# Timing error in a cyclic Co recess: false self-limitation

## Model

One cycle is a peroxide dip of duration $t$ followed by an acid strip. Premises:

- A dip converts a metal thickness (area average) $d=d_0\ln(1+t/\tau)$ to oxide.
- The strip is complete and perfectly selective: it removes all the oxide and no metal.
- Every cycle starts from the same bare surface, with the same $d_0$ and $\tau$.
- Every dip has the same fractional timing error, $t\to t(1+\varepsilon)$.

The recess after $N$ cycles, counted positive into the metal, is $R=Nd$. Write $x=t/\tau$ and define the sensitivity $S$ by $\Delta R/R=S\varepsilon$ to first order in $\varepsilon$.

Assumed parameters: $d_0$ = 2 nm and $\tau$ = 100 s. All numbers below belong to this model of a Co line. Recipe: $N$ = 50 dips of $t$ = 10 s, each too long by 5 %. The tolerance on the shift $\Delta R$, measured from a recipe's own nominal recess, is 0.2 nm.

## The wrong attempt

**This argument is wrong, and so is its answer.**

1. At the nominal time, $x$ = 0.10. One cycle removes $d$ = 0.191 nm, so $R$ = 9.53 nm.
2. The growth rate falls as the oxide thickens. The oxidation is therefore self-limiting: the film reaches its final thickness early in the dip, and $d$ no longer depends on $t$.
3. Hence $d(t+\varepsilon t)=d(t)$ in every cycle.
4. Summing over cycles gives $\Delta R=0$.

**Wrong answer:** $S=0$; the timing error leaves the recess unchanged and the tolerance is met.

## The symptom

Split each dip in two: run $2N$ cycles of duration $t/2$. If the film is finished early in the dip, each short cycle still removes $d$, and the recess doubles to 19.1 nm.

The growth law gives instead

$$R_{\rm split}=2Nd_0\ln(1+x/2),$$

which is 9.76 nm, a factor of 1.02 rather than 2. Expanding the logarithm for $x\ll1$ shows why:

$$R=\frac{d_0}{\tau}\,Nt\left[1-\frac{x}{2}+O(x^2)\right].$$

At leading order the recess is set by the total oxidation time $Nt$, as in a continuous etch of rate $d_0/\tau$. A self-limited recess would be set by the cycle count.

## The faulty line

Line 2. The rate of metal consumption is

$$\frac{\partial d}{\partial t}=\frac{d_0}{t+\tau}=\frac{d_0/\tau}{1+x}.$$

It does fall, but it takes a time $\tau$ to halve. Here the dip ends with the rate still at 90.9 % of its initial value. For $t\ll\tau$ the dip stops before the oxide has appreciably slowed its own growth. Moreover, the logarithm is unbounded, so this law has no final thickness at any $t$.

## The mended derivation

Keep the time dependence and subtract the nominal recess:

$$\Delta R=Nd_0\ln\frac{1+x(1+\varepsilon)}{1+x}=Nd_0\ln\left(1+\frac{\varepsilon x}{1+x}\right).$$

Divide by $R=Nd_0\ln(1+x)$. Both $N$ and $d_0$ cancel. For $|\varepsilon|\ll1$,

$$\boxed{\frac{\Delta R}{R}\simeq S\varepsilon,\qquad S=\frac{t/(t+\tau)}{\ln(1+t/\tau)}}$$

A common error adds coherently: $\Delta R$ and $R$ both grow as $N$, so the fractional error is independent of cycle number.

Equivalently, $S=(\partial d/\partial t)/(d/t)$, the final rate divided by the mean rate of the dip. The rate is positive and falling, so $0<S<1$. Also

$$\frac{dS}{dx}=\frac{\ln(1+x)-x}{(1+x)^2\ln^2(1+x)}<0,$$

because $\ln(1+x)<x$. Longer dips suppress the error more. The limits are:

- $x\ll1$: $S=1-x/2+5x^2/12+O(x^3)$. The timing error passes almost undiminished into the recess.
- $x\to\infty$: $S\sim1/\ln x$. The suppression improves logarithmically.

Solving $S=1/2$ gives $x$ = 3.92; $S=1/10$ requires $x$ = 2.20 × 10⁴.

## Size of the error

The table compares the recipe with a long-dip recipe of nearly equal recess and the same $\varepsilon$. The shifts use the finite-$\varepsilon$ formula.

| Quantity | Short dips | Long dips |
|---|---|---|
| $t$ (s) | 10 | 1000 |
| $N$ | 50 | 2 |
| $t/\tau$ | 0.10 | 10 |
| $R$ (nm) | 9.53 | 9.59 |
| $S$ | 0.954 | 0.379 |
| $\Delta R$ (nm) | 0.454 | 0.178 |
| $\Delta R/R$ (%) | 4.76 | 1.85 |

For the short dips the attempt predicts no shift. The model gives an over-recess of 0.454 nm, which is 2.27 times the tolerance. The first-order result, $S\varepsilon$ = 4.77 %, agrees with the tabulated fraction to within one part in a hundred.

How long must a dip be before the timing error stops mattering? The plot of $S$ against $x=t/\tau$, which holds for any $N$ and $d_0$, shows the short dips ($x$ = 0.10) near the plateau $S\to1$, with $S$ = 0.954, and the long dips ($x$ = 10) partway down, at $S$ = 0.379. Beyond them the curve falls only as $1/\ln x$, so no finite dip reaches the $S=0$ of the wrong attempt.

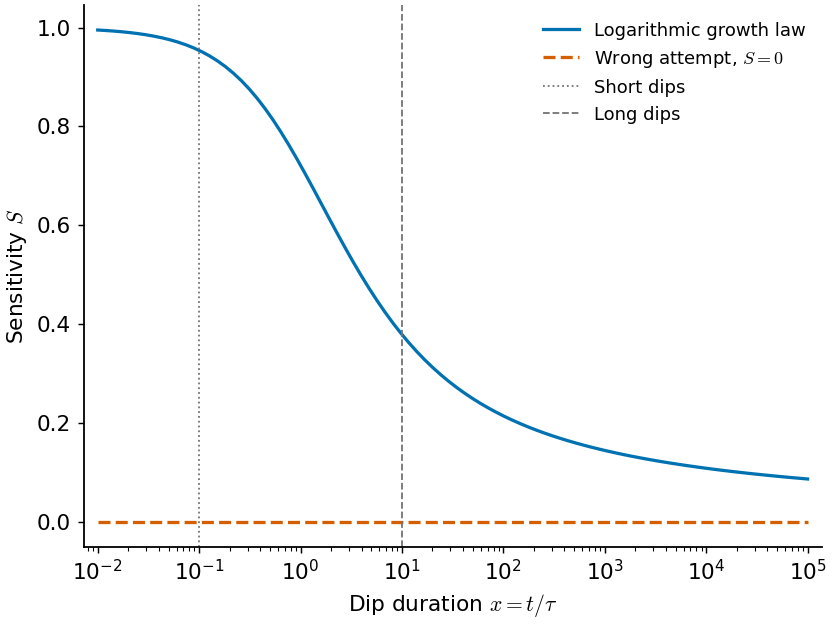

Two remedies follow. One is to keep the short dips and tighten the timing. Setting $\Delta R$ equal to the tolerance $\Delta R_{\rm tol}$ gives the largest allowed overrun,

$$\varepsilon_{\max}=\frac{1+x}{x}\left[\exp\left(\frac{\Delta R_{\rm tol}}{Nd_0}\right)-1\right],$$

or 2.20 %. The other is to use the long dips. At the original fractional timing error, their shift of 0.178 nm from their own nominal recess of 9.59 nm is within the tolerance, but they take 4.0 times the total oxidation time and coarsen the depth step from 0.191 nm to 4.80 nm per cycle.